# Proof-tested glass carrier wafer: how the guaranteed lifetime responds

## Setup

A glass carrier wafer is bent over a cylindrical fixture, then released. In service it is held at a gentler cylindrical curvature with the same bending axis and the same face in tension.

**Conventions.** $\rho$ is the mid-plane radius, $h$ the thickness, $E$ Young's modulus and $\nu$ Poisson's ratio. Tension is positive. For linear elastic plate bending with no strain along the cylinder axis, the tensile face carries

$$\sigma=\frac{E'h}{2\rho},\qquad E'=\frac{E}{1-\nu^2}.$$

Subscript $p$ marks the proof test; $\sigma$ and $\rho_s$ belong to service.

**Premises**

- A surface flaw of depth $a$ has $K=Y\sigma\sqrt a$, with constant $Y$ and $\sigma$ the face stress.
- It grows at $v=AK^n$, $n>2$, up to fracture at $K=K_c$.
- Loading and unloading are so fast that no growth occurs in them.
- No new damage arises after the test. Service stress is constant, $\sigma<\sigma_p$.

## The guaranteed lifetime

Define the inert strength $S=K_c/(Y\sqrt a)$, the stress that would break the wafer at once. Then $K=K_c\,\sigma/S$, and the growth law becomes

$$\frac{dS}{dt}=-\frac{AY^2K_c^{\,n-2}}{2}\,\sigma^n S^{3-n}.$$

Multiply by $S^{n-3}$ and integrate at constant $\sigma$ from the initial strength $S_i$:

$$S_i^{\,n-2}-S(t)^{n-2}=\frac{\sigma^n t}{B},\qquad B=\frac{2}{(n-2)AY^2K_c^{\,n-2}}.$$

Fracture occurs at $S=\sigma$. A wafer that survived the proof stress enters service with $S_i\ge\sigma_p$, so its lifetime is at least

$$\boxed{t_{\min}=\frac{B}{\sigma^2}\left[\left(\frac{\sigma_p}{\sigma}\right)^{n-2}-1\right]}$$

## Question

The wafer has $h=$ 0.7 mm, $\rho_p=$ 0.2 m and $\rho_s=$ 0.6 m. The model assumes $E=$ 70 GPa, $\nu=$ 0.2, $n=$ 20, $Y=$ 2, $K_c=$ 0.75 MPa m$^{1/2}$ and $v_c=AK_c^n=$ 1 mm/s.

How does $t_{\min}$ respond to each change, made alone?

- **(a)** The fixture radius $\rho_p$ is shortened by 10 %.
- **(b)** The service radius $\rho_s$ is shortened by 10 %.
- **(c)** The wafer is 10 % thicker, both radii fixed.
- **(d)** The wafer is 10 % thicker, $\rho_p$ fixed, but service now imposes a fixed bending moment instead of a radius. The moment gives the original $\sigma$ at the original thickness.
- **(e)** The service atmosphere multiplies $A$ by 2, with $n$ and $K_c$ unchanged.
- **(f)** The proof hold is lengthened from 1 s to 10 s.

## Prediction by reasoning

Here the 1 in the bracket is a fraction $(\sigma/\sigma_p)^{n-2}=$ 2.58 × 10⁻⁹ of the term beside it. Dropping it gives

$$t_{\min}\approx B\,\sigma_p^{\,n-2}\,\sigma^{-n}.$$

Let $\delta$ be the fractional change of radius or thickness.

- **(a) Up.** $\sigma_p\propto1/\rho_p$ rises and $\sigma$ stays. Factor: $(1-\delta)^{-(n-2)}$.
- **(b) Down.** $\sigma\propto1/\rho_s$ rises and $\sigma_p$ stays. Factor: $(1-\delta)^{n}$.
- **(c) Down, weakly.** Both stresses grow as $h$, so their ratio and the whole bracket stay fixed. The prefactor $1/\sigma^2$ remains. Factor: $(1+\delta)^{-2}$.
- **(d) Up, strongly.** For moment $M$ per unit width, $\sigma=6M/h^2$ falls, while $\sigma_p\propto h$ rises. The exponents add: $(n-2)+2n=3n-2$. Factor: $(1+\delta)^{3n-2}$.
- **(e) Down.** $B\propto1/A$, so $t_{\min}$ is divided by the factor on $A$.
- **(f) No change.** A longer hold demands a higher strength before the test, but the weakest possible survivor still leaves it at $S=\sigma_p$.

## Check by calculation

The original stresses are $\sigma_p=$ 128 MPa and $\sigma=$ 42.5 MPa. With $B=2K_c^2/[(n-2)Y^2v_c]=$ 15.6 MPa² s, the guarantee is $t_{\min}=$ 3.35 × 10⁶ s.

The full formula, with the 1 retained, gives:

| Change | $\sigma_p$ (MPa) | $\sigma$ (MPa) | $t_{\min}$ (s) | New/original |
|---|---:|---:|---:|---:|
| (a) tighter fixture | 142 | 42.5 | 2.23 × 10⁷ | 6.66 |
| (b) tighter service bend | 128 | 47.3 | 4.07 × 10⁵ | 0.122 |
| (c) thicker, fixed radii | 140 | 46.8 | 2.77 × 10⁶ | 0.826 |
| (d) thicker, fixed moment | 140 | 35.2 | 8.42 × 10⁸ | 252 |
| (e) faster growth | 128 | 42.5 | 1.67 × 10⁶ | 0.500 |
| (f) longer hold | 128 | 42.5 | 3.35 × 10⁶ | 1 |

For (f), apply the strength equation to a hold of duration $t_p$ at $\sigma_p$. The lowest pre-test strength that reaches the end of the hold is

$$S_0=\sigma_p\left(1+\frac{\sigma_p^2t_p}{B}\right)^{1/(n-2)}.$$

It rises from 188 MPa to 213 MPa. The longer hold raises the entry threshold; the exit threshold remains $\sigma_p$, and with it the guarantee.

**Consequence.** Thickness alone does not fix the sign of the response: (c) and (d) use the same thicker wafer and the same fixture, yet the guarantee falls at fixed service curvature and rises at fixed service moment.

The two curves cross at the original thickness, $\delta=0$, and with growing thickness one falls gently while the other climbs steeply. They show $t_{\min}$ relative to its original value, on a logarithmic scale, against the fractional change $\delta$ of the thickness from $h=$ 0.7 mm, with $\rho_p=$ 0.2 m and $n=$ 20 held fixed. Service holds either the radius $\rho_s=$ 0.6 m or the moment that gives $\sigma=$ 42.5 MPa at the original thickness.

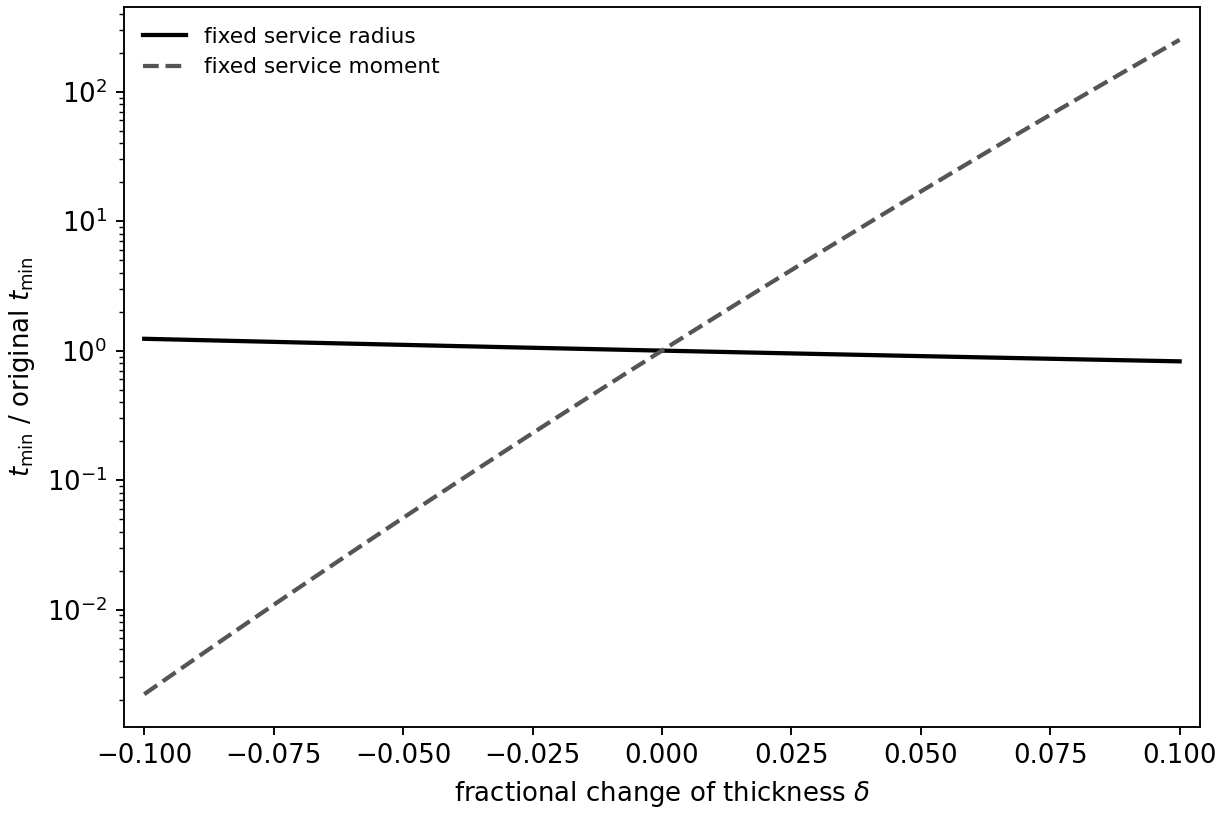

